\section*{Tunnelling-front law for positive-bias instability in a bilayer gate stack}

Positive-bias temperature instability (PBTI) is the drift of the threshold voltage of an n-channel transistor held at a positive gate voltage. In the model of this page the drift is caused by channel electrons that tunnel through an interlayer (IL) and are captured by traps in the high-$k$ layer (HK) above it. We show that the boundary between filled and empty traps advances linearly in the logarithm of the stress time, and that the threshold shift is a quadratic function of the depth of this boundary. We then bound the error made by treating the boundary as sharp, invert the law to obtain a lifetime, and evaluate it for a model of HfSiON on a nitrided interlayer.

\subsection*{Conventions and premises}

The coordinate $x$ is normal to the layers and points from the silicon to the gate. Its origin is the interface between the two dielectrics. The interlayer occupies $-d_{\mathrm{IL}}<x<0$ and the high-$k$ layer occupies $0<x<d_{\mathrm{HK}}$, so the silicon surface is at $x=-d_{\mathrm{IL}}$ and the gate is at $x=d_{\mathrm{HK}}$. We use SI units. The elementary charge is $q>0$, and $e$ is the base of the natural logarithm. The symbol $\varepsilon_{\mathrm{HK}}=\kappa_{\mathrm{HK}}\varepsilon_0$ denotes the absolute permittivity of the high-$k$ layer. The stress begins at time $t=0$, and $\Delta V_{\mathrm{th}}(t)$ is the threshold voltage after a stress of duration $t$ minus its value before the stress.

The results hold under the following premises.

\begin{enumerate}
\item[P1.] The stack is planar and laterally uniform. Each layer is a homogeneous linear dielectric, the gate is an equipotential conductor, and the trapped charge is described by a continuous density that depends on $x$ and $t$.
\item[P2.] The high-$k$ layer contains electron traps with a uniform, constant number density $N$. A trap is neutral when empty and holds at most one electron. All traps are empty at $t=0$. Every other charge in the dielectrics and at their interfaces is unchanged by the stress.
\item[P3.] The gate voltage and the temperature are constant during the stress. Electrons leave the channel at a single energy. They meet a flat barrier in each layer, of height $\Phi_{\mathrm{IL}}$ or $\Phi_{\mathrm{HK}}$ above that energy, and have the tunnelling mass $m_{\mathrm{IL}}$ or $m_{\mathrm{HK}}$. The heights are effective values that belong to the chosen stress voltage.
\item[P4.] The capture rate of an empty trap is $1/\tau_0$ times the Wentzel--Kramers--Brillouin (WKB) penetration factor from the silicon surface to the trap. The time $\tau_0$ contains the electron supply, the capture cross-section and any thermal activation, and is the same for all traps. Neither $\tau_0$ nor the barriers change as charge accumulates.
\item[P5.] A captured electron stays in its trap. It is not emitted to the channel or the gate and does not move to another trap.
\item[P6.] The threshold voltage is the gate voltage at which the silicon has a prescribed surface potential, and with it a prescribed charge per unit area. Reading it leaves the trap occupation unchanged.
\end{enumerate}

\subsection*{Step 1: the capture time}

Inside a flat barrier of height $\Phi$, the Schr\"odinger equation for an electron of mass $m$ reads $\hbar^2\psi''/(2m)=\Phi\psi$. Its decaying solution is proportional to $\exp(-x\sqrt{2m\Phi}/\hbar)$. The probability density $|\psi|^2$ decays with twice this exponent, that is, as $\exp(-x/\lambda)$ with one decay length for each layer:
\begin{equation}
\lambda_{\mathrm{IL}}=\frac{\hbar}{2\sqrt{2m_{\mathrm{IL}}\Phi_{\mathrm{IL}}}},
\qquad
\lambda_{\mathrm{HK}}=\frac{\hbar}{2\sqrt{2m_{\mathrm{HK}}\Phi_{\mathrm{HK}}}}.
\label{eq:lengths}
\end{equation}
In the WKB penetration factor the exponents of successive layers add. An electron that reaches a trap at depth $x$ has crossed the whole interlayer and a length $x$ of the high-$k$ layer, so the factor is $\exp(-d_{\mathrm{IL}}/\lambda_{\mathrm{IL}}-x/\lambda_{\mathrm{HK}})$. By P4 the capture time, the inverse of the capture rate, is
\begin{equation}
\tau(x)=\tau_0\exp\left(\frac{d_{\mathrm{IL}}}{\lambda_{\mathrm{IL}}}+\frac{x}{\lambda_{\mathrm{HK}}}\right).
\label{eq:tau}
\end{equation}
From here on we abbreviate $d=d_{\mathrm{HK}}$ and $\lambda=\lambda_{\mathrm{HK}}$, while interlayer quantities keep their subscripts. The shortest and the longest capture time in the layer are
\begin{equation}
\tau_1=\tau(0)=\tau_0\,e^{d_{\mathrm{IL}}/\lambda_{\mathrm{IL}}},
\qquad
\tau_2=\tau(d)=\tau_1\,e^{d/\lambda}.
\label{eq:window}
\end{equation}

\subsection*{Step 2: the occupation and its front}

Let $f(x,t)$ be the fraction of filled traps at depth $x$. Empty traps fill at the rate $1/\tau(x)$, and by P5 there is no loss term. With the initial condition of P2,
\begin{equation}
\frac{\partial f}{\partial t}=\frac{1-f}{\tau(x)},
\qquad f(x,0)=0.
\label{eq:rate}
\end{equation}
By P3 and P4, $\tau(x)$ does not depend on time. The empty fraction $1-f$ therefore decays exponentially at each depth:
\begin{equation}
f(x,t)=1-\exp\left[-\frac{t}{\tau(x)}\right].
\label{eq:f}
\end{equation}
We define the \emph{tunnelling front} $x_f(t)$ as the depth at which the capture time equals the elapsed time, $\tau(x_f)=t$. Taking the logarithm of Eq.~\eqref{eq:tau} and solving for the depth gives
\begin{equation}
x_f(t)=\lambda_{\mathrm{HK}}\left[\ln\frac{t}{\tau_0}-\frac{d_{\mathrm{IL}}}{\lambda_{\mathrm{IL}}}\right]
=\lambda\ln\frac{t}{\tau_1}.
\label{eq:front}
\end{equation}
The front lies within the high-$k$ layer, $0\le x_f\le d$, for stress times in the window $\tau_1\le t\le\tau_2$. It advances by $\lambda\ln 10$ in each decade of time.

Since $t=\tau(x_f)$, the ratio in Eq.~\eqref{eq:f} is $t/\tau(x)=\exp[-(x-x_f)/\lambda]$. The occupation is thus a function of the scaled distance from the front:
\begin{equation}
f(x,t)=G(u),\qquad G(u)=1-\exp(-e^{-u}),\qquad u=\frac{x-x_f}{\lambda}.
\label{eq:profile}
\end{equation}
The profile moves into the layer without changing its shape. The function $G$ falls monotonically from 1 far behind the front to 0 far ahead of it, and $G(0)=1-1/e$. Solving Eq.~\eqref{eq:profile} for $u$ gives $u=-\ln[-\ln(1-f)]$. The distance over which the occupation falls from $9/10$ to $1/10$ is therefore $\lambda\ln[\ln 10/\ln(10/9)]$, which is 3.08\,$\lambda$, as long as both points lie inside the layer.

\subsection*{Step 3: the threshold shift of a given charge profile}

Compare two states of the transistor, both at threshold: one with empty traps and one with the occupation $f(x,t)$. Let $\delta D(x)$ be the difference of their electric displacements along $x$, and $\delta\varphi(x)$ the difference of their electrostatic potentials. By P6 the silicon has the same surface potential and the same charge in both states, and by P2 the interface charges are the same too. Hence $\delta\varphi=0$ and $\delta D=0$ on the interlayer side of the silicon surface.

The two states do not differ in charge within the interlayer or at $x=0$. By Gauss's law $\delta D$ is then zero throughout the interlayer and continuous at $x=0$. The field in the interlayer is unchanged, so $\delta\varphi(0)=0$ as well.

In the high-$k$ layer the trapped electrons add the charge density $-qNf$. Integrating Gauss's law, $\partial\,\delta D/\partial x=-qNf$, from the interface gives
\begin{equation}
\delta D(x)=-qN\int_0^x f(x',t)\,\mathrm{d}x'.
\label{eq:gauss}
\end{equation}
The potential follows from $\partial\,\delta\varphi/\partial x=-\delta D/\varepsilon_{\mathrm{HK}}$. Its change at the gate is the change of gate voltage needed to restore the threshold condition:
\begin{equation}
\Delta V_{\mathrm{th}}=\delta\varphi(d)
=\frac{qN}{\varepsilon_{\mathrm{HK}}}\int_0^d\mathrm{d}x\int_0^x f(x',t)\,\mathrm{d}x'.
\label{eq:double}
\end{equation}
The domain of integration is the triangle $0\le x'\le x\le d$. We exchange the order of integration. At fixed $x'$ the variable $x$ runs from $x'$ to $d$ and contributes the factor $d-x'$, so that
\begin{equation}
\Delta V_{\mathrm{th}}(t)=K\int_0^d(d-x)\,f(x,t)\,\mathrm{d}x,
\qquad K=\frac{qN}{\varepsilon_{\mathrm{HK}}}.
\label{eq:shift}
\end{equation}
The shift is positive, and it grows with time because $f$ does. Each trapped electron is weighted by its distance from the gate. The permittivity of the interlayer is absent from Eq.~\eqref{eq:shift} because the interlayer field at threshold is the same in both states.

\subsection*{Step 4: the tunnelling-front law}

We now replace the profile $G$ by a sharp step: all traps with $x<x_f$ are filled and all traps with $x>x_f$ are empty. The subscript ``sf'' marks this sharp-front approximation, whose error is bounded in Step 5. For a front inside the layer, Eq.~\eqref{eq:shift} becomes $K\int_0^{x_f}(d-x)\,\mathrm{d}x$. Carrying out the integral gives the tunnelling-front law,
\begin{equation}
\boxed{\;\Delta V_{\mathrm{sf}}(t)=\frac{qN}{\varepsilon_{\mathrm{HK}}}
\left(d_{\mathrm{HK}}\,x_f-\frac{x_f^2}{2}\right),
\qquad 0\le x_f\le d_{\mathrm{HK}},\;}
\label{eq:law}
\end{equation}
with $x_f(t)$ from Eq.~\eqref{eq:front}. The right-hand side is the product of the magnitude of the trapped charge per unit area, $qNx_f$, and the distance of its centroid from the gate, $d-x_f/2$, divided by $\varepsilon_{\mathrm{HK}}$.

For $t<\tau_1$ the step has not entered the layer and $\Delta V_{\mathrm{sf}}=0$. For $t>\tau_2$ it has passed all the traps, and $\Delta V_{\mathrm{sf}}$ stays at the saturation value
\begin{equation}
\Delta V_{\mathrm{sat}}=\frac{Kd^2}{2}=\frac{qNd_{\mathrm{HK}}^2}{2\varepsilon_{\mathrm{HK}}}.
\label{eq:sat}
\end{equation}
Within the window, completing the square turns Eq.~\eqref{eq:law} into
\begin{equation}
\Delta V_{\mathrm{sf}}=\Delta V_{\mathrm{sat}}\left[1-\left(1-\frac{x_f}{d}\right)^2\right].
\label{eq:square}
\end{equation}

\subsection*{Step 5: the error of the sharp front}

Take $0<x_f\le d$ and measure lengths in units of $\lambda$:
\begin{equation}
a=\frac{x_f}{\lambda},\qquad b=\frac{d-x_f}{\lambda},\qquad L=a+b=\frac{d}{\lambda}.
\label{eq:ab}
\end{equation}
Then $d-x=\lambda(b-u)$, and the layer corresponds to $-a\le u\le b$. Let $g(u)$ be the profile minus the step, so that $g=-\exp(-e^{-u})$ for $u<0$ and $g=G(u)$ for $u>0$. Inserting $G$ as the step plus $g$ into Eq.~\eqref{eq:shift} gives
\begin{equation}
\Delta V_{\mathrm{th}}=\Delta V_{\mathrm{sf}}+K\lambda^2J,
\qquad
J=\int_{-a}^{b}(b-u)\,g(u)\,\mathrm{d}u,
\label{eq:split}
\end{equation}
where $\Delta V_{\mathrm{sf}}=K\lambda^2a(b+a/2)$ in the new variables.

Ahead of the front, the inequality $1-e^{-s}\le s$ with $s=e^{-u}$ gives $0<g\le e^{-u}$. The weight $b-u$ is at most $b$ there, so this region contributes between 0 and $b$ to $J$. Behind the front, the inequality $e^{-u}\ge 1-u$ gives $-e^{u-1}\le g<0$. The weight is at most $L$ there, so this region contributes between $-L/e$ and 0. Together,
\begin{equation}
-\frac{L}{e}\le J\le b.
\label{eq:Jbound}
\end{equation}
The product $a(b+a/2)$ is at least $ab$, and it is also at least $aL/2$. The ratio of $J$ to this product therefore lies between $-2/(ea)$ and $1/a$. Since $2/e<1$,
\begin{equation}
\frac{|\Delta V_{\mathrm{th}}-\Delta V_{\mathrm{sf}}|}{\Delta V_{\mathrm{sf}}}
\le\frac{\lambda}{x_f}=\frac{1}{\ln(t/\tau_1)}.
\label{eq:relerr}
\end{equation}
The relative error of the front law is thus small once the front has advanced many decay lengths into the layer.

\subsection*{Step 6: the correction for the width of the front}

To evaluate $J$, we extend its integral to the whole real line and treat the two added tails separately. The extended integral requires the zeroth and first moments of $g$. For $u\ne0$ we have $g'=-p$, where $p(u)=e^{-u}\exp(-e^{-u})$. For $k=0$ or 1 the product $u^{k+1}g$ vanishes at $u=0$ and at both infinities, so integration by parts on each half-line leaves no boundary terms. With the substitution $s=e^{-u}$,
\begin{equation}
\int_{-\infty}^{\infty}u^kg\,\mathrm{d}u
=\frac{1}{k+1}\int_{-\infty}^{\infty}u^{k+1}p\,\mathrm{d}u
=\frac{1}{k+1}\int_0^\infty(-\ln s)^{k+1}e^{-s}\,\mathrm{d}s.
\label{eq:parts}
\end{equation}
Differentiating Euler's integral $\Gamma(z)=\int_0^\infty s^{z-1}e^{-s}\,\mathrm{d}s$ at $z=1$ shows that the last integral is $-\Gamma'(1)=\gamma$ for $k=0$ and $\Gamma''(1)=\gamma^2+\pi^2/6$ for $k=1$. Here $\gamma$ is Euler's constant, approximately 0.5772. The moments are therefore
\begin{equation}
\int_{-\infty}^{\infty}g\,\mathrm{d}u=\gamma,
\qquad
\int_{-\infty}^{\infty}u\,g\,\mathrm{d}u=\frac{\gamma^2}{2}+\frac{\pi^2}{12}.
\label{eq:moments}
\end{equation}
It follows that $J=\gamma b-\gamma^2/2-\pi^2/12+R$, where the remainder $R$ removes the two tails:
\begin{equation}
R=\int_{-\infty}^{-a}(b-u)\exp(-e^{-u})\,\mathrm{d}u
+\int_b^\infty(u-b)\,G(u)\,\mathrm{d}u.
\label{eq:R}
\end{equation}
We insert this $J$ into Eq.~\eqref{eq:split}. The terms that contain $\gamma$ combine with those of Eq.~\eqref{eq:law} into the same quadratic, taken at a displaced depth $y$:
\begin{equation}
\Delta V_{\mathrm{th}}=K\left(d\,y-\frac{y^2}{2}-\frac{\pi^2\lambda^2}{12}+\lambda^2R\right),
\qquad y=x_f+\gamma\lambda.
\label{eq:corrected}
\end{equation}

Both integrands in Eq.~\eqref{eq:R} are positive. In the second integral $G\le e^{-u}$, so that integral is at most $e^{-b}=t/\tau_2$. In the first we put $s=e^{-u}$ and $A=e^a=t/\tau_1$, which turns it into $\int_A^\infty[L+\ln(s/A)]\,e^{-s}\,\mathrm{d}s/s$. Using $1/s\le1/A$ and $\ln(s/A)\le(s-A)/A$ and integrating, we obtain
\begin{equation}
0<R\le\left(L+\frac{1}{A}\right)\frac{e^{-A}}{A}+\frac{t}{\tau_2}.
\label{eq:Rbound}
\end{equation}
The remainder is therefore small for $\tau_1\ll t\ll\tau_2$. In this range the width of the front has two effects. It displaces the effective front by $\gamma\lambda$, which by Eq.~\eqref{eq:front} amounts to replacing $\tau_0$ by $e^{-\gamma}\tau_0$. It also lowers the shift by the constant $\pi^2K\lambda^2/12$.

\subsection*{Step 7: consequences for lifetime projection}

\paragraph{Slope.} Equation~\eqref{eq:front} gives $\mathrm{d}x_f/\mathrm{d}\ln t=\lambda$. Applying the chain rule to Eq.~\eqref{eq:law},
\begin{equation}
\frac{\mathrm{d}\,\Delta V_{\mathrm{sf}}}{\mathrm{d}\ln t}=K\lambda\,(d-x_f).
\label{eq:slope}
\end{equation}
While $x_f\ll d$ the slope is close to $K\lambda d$ and the shift grows logarithmically in time. The slope falls linearly with $\ln t$ and reaches zero at $t=\tau_2$. Each decade fills the same number of traps, but those filled later lie closer to the gate and carry less weight.

\paragraph{Time exponent.} Dividing Eq.~\eqref{eq:slope} by Eq.~\eqref{eq:law} gives the local power-law exponent,
\begin{equation}
n=\frac{\mathrm{d}\ln\Delta V_{\mathrm{sf}}}{\mathrm{d}\ln t}
=\frac{\lambda}{x_f}\,\frac{d-x_f}{d-x_f/2}.
\label{eq:n}
\end{equation}
For $0<x_f<d$ both factors are positive and decrease as $x_f$ grows. Hence $n$ decreases with time, and $\ln\Delta V_{\mathrm{sf}}$ is a concave function of $\ln t$.

\paragraph{Role of the interlayer.} The interlayer enters Eqs.~\eqref{eq:f} and \eqref{eq:shift} through the single quantity $\tau_1$, and time enters as $t/\tau_1$. Thickening the interlayer by $\delta$ at fixed $\tau_0$ and fixed barrier heights therefore multiplies the time needed for any given shift by $\exp(\delta/\lambda_{\mathrm{IL}})$. The curve of shift against $\ln t$ is translated, with its shape and its saturation value unchanged.

\paragraph{Lifetime.} Define the lifetime as the stress time at which the shift reaches a criterion $\Delta V_c$. Because $f<1$, Eq.~\eqref{eq:shift} stays below $\Delta V_{\mathrm{sat}}$ at every finite time, so we take $0<\Delta V_c<\Delta V_{\mathrm{sat}}$. Of the two roots of Eq.~\eqref{eq:square} we need the one inside the layer. With Eq.~\eqref{eq:front} it gives the sharp-front lifetime $t_c$:
\begin{equation}
x_c=d\left(1-\sqrt{1-\frac{\Delta V_c}{\Delta V_{\mathrm{sat}}}}\right),
\qquad
t_c=\tau_0\exp\left(\frac{d_{\mathrm{IL}}}{\lambda_{\mathrm{IL}}}+\frac{x_c}{\lambda}\right).
\label{eq:life}
\end{equation}
Solving Eq.~\eqref{eq:corrected} in the same way, with $R$ set to zero, gives the lifetime corrected for the width of the front:
\begin{equation}
y_c=d-\sqrt{d^2\left(1-\frac{\Delta V_c}{\Delta V_{\mathrm{sat}}}\right)-\frac{\pi^2\lambda^2}{6}},
\qquad
t_c'=\tau_1\exp\left(\frac{y_c}{\lambda}-\gamma\right).
\label{eq:lifew}
\end{equation}
This form requires a real square root and $\tau_1\le t_c'\le\tau_2$. Since $R>0$, the full shift has already passed the criterion at $t_c'$, so $t_c'$ is an upper bound on the lifetime that follows from Eq.~\eqref{eq:shift}.

A power law matched to the value and slope of $\Delta V_{\mathrm{sf}}$ at a time $t_m$, with $\tau_1<t_m<t_c$, reaches the criterion at
\begin{equation}
t_{\mathrm{pl}}=t_m\left[\frac{\Delta V_c}{\Delta V_{\mathrm{sf}}(t_m)}\right]^{1/n(t_m)}.
\label{eq:pl}
\end{equation}
On logarithmic axes this power law is a tangent to a concave curve and lies above it. Therefore $t_{\mathrm{pl}}<t_c$: the extrapolation gives a shorter lifetime than the front law does.

\subsection*{Numerical illustration: HfSiON on a nitrided interlayer}

We take a model stack that represents HfSiON on a nitrided silicon oxide interlayer. All its parameters are assumed round values, and the results belong to this model.

\begin{itemize}
\item The interlayer has an assumed thickness of 1.2 nm, barrier height of 2.5 eV and tunnelling mass of 0.4 free-electron masses.
\item The HfSiON layer has an assumed thickness of 3 nm, barrier height of 1.5 eV, tunnelling mass of 0.2 free-electron masses and relative permittivity of 12.
\item The assumed trap density is 10¹⁹ cm$^{-3}$, and the assumed prefactor $\tau_0$ is 10 ns.
\end{itemize}

Equation~\eqref{eq:lengths} gives decay lengths of 0.0976 nm in the interlayer and 0.178 nm in the HfSiON, whose thickness is thus 16.8 decay lengths. By Eq.~\eqref{eq:window} the front enters the HfSiON after 2.19 ms and reaches the gate after 4.49 × 10⁴ s. In between it advances by 0.410 nm per decade. The coefficient $K$ is 15.1 mV/nm$^2$, and the saturation shift of Eq.~\eqref{eq:sat} is 67.9 mV.

The table lists four stress times inside the window. Its last three columns give the shift from the front law~\eqref{eq:law}, from the corrected form~\eqref{eq:corrected} with $R=0$, and from numerical integration of Eq.~\eqref{eq:shift} with the full profile~\eqref{eq:f}.

\begin{center}
\begin{tabular}{rccccc}
\hline
$t$ (s) & $x_f$ (nm) & $n$ & front law (mV) & corrected (mV) & full (mV) \\
\hline
0.01 & 0.271 & 0.627 & 11.70 & 15.46 & 15.47 \\
1 & 1.09 & 0.127 & 40.39 & 42.88 & 42.88 \\
100 & 1.91 & 0.0496 & 58.93 & 60.15 & 60.15 \\
10000 & 2.73 & 0.0107 & 67.32 & 67.26 & 67.36 \\
\hline
\end{tabular}
\end{center}

The full shift exceeds the front law by 32\,\% in the first row and by 2.1\,\% in the third. The corresponding bounds from Eq.~\eqref{eq:relerr} are 66\,\% and 9.3\,\%. The corrected form departs most from the full shift in the last row, where the front is closest to the gate. The difference there is 0.104 mV, within the bound of 0.107 mV set by Eq.~\eqref{eq:Rbound}.

The stress time $t$ is varied in the figure across the whole window from $\tau_1$ to $\tau_2$, with the stack parameters fixed, to compare the three forms of the shift. The front law is a parabola in $\ln t$ that rises from zero at $\tau_1$ to the saturation value of 67.9 mV at $\tau_2$, and it lies below the full shift over most of this range. The corrected form with $R=0$ follows the full shift closely inside the window and falls below it near and beyond the two ends, where the remainder is no longer negligible.

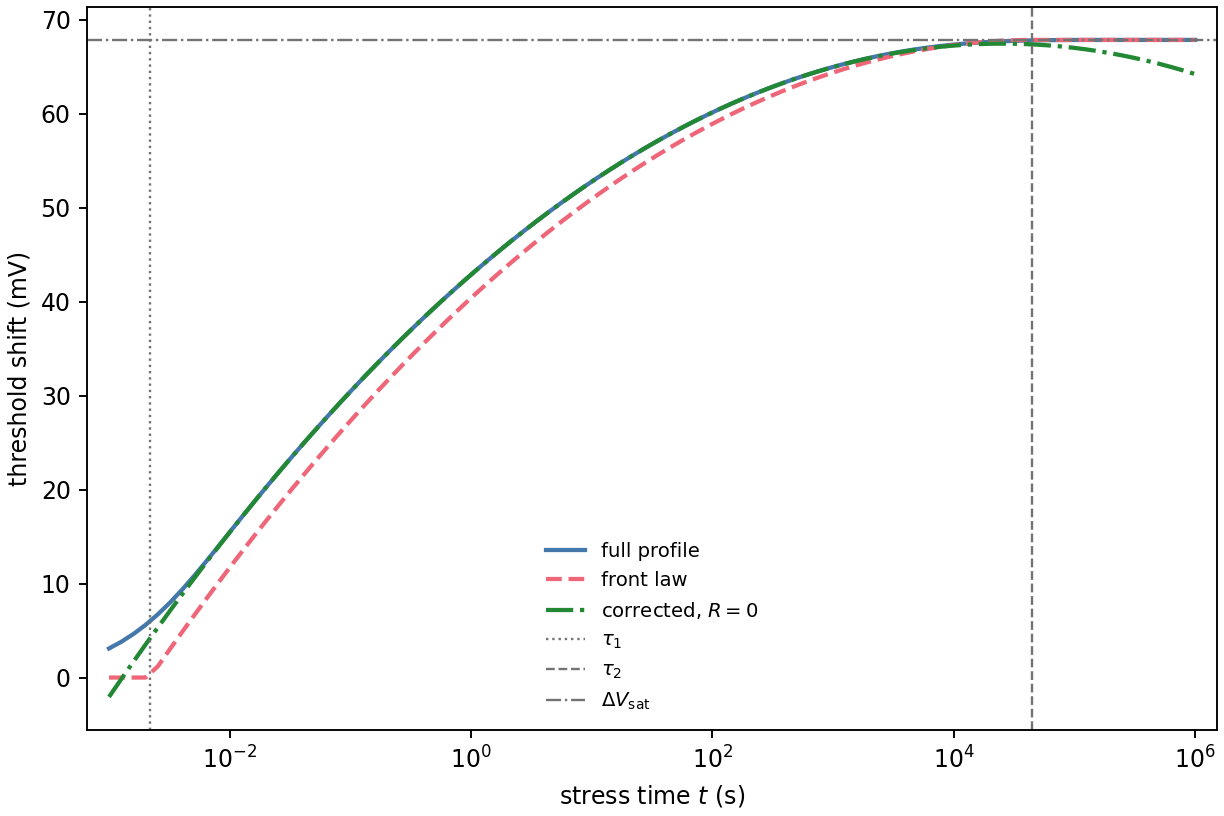

For a criterion of 60 mV, Eq.~\eqref{eq:life} places the front at a depth of 1.98 nm and gives a lifetime of 146 s under this stress. The corrected lifetime of Eq.~\eqref{eq:lifew} is 94.7 s, at which time the full shift is 60.001 mV. The sharp front thus overestimates the lifetime by a factor of 1.5, because the lifetime depends exponentially on the depth of the front. A power law matched to the front law at 1 s, where $n$ is 0.127, reaches the criterion at 22.6 s by Eq.~\eqref{eq:pl}, earlier than either value. At fixed $\tau_0$ and barrier heights, each additional 0.225 nm of interlayer multiplies both $t_c$ and $t_c'$ by ten and leaves the saturation shift at 67.9 mV.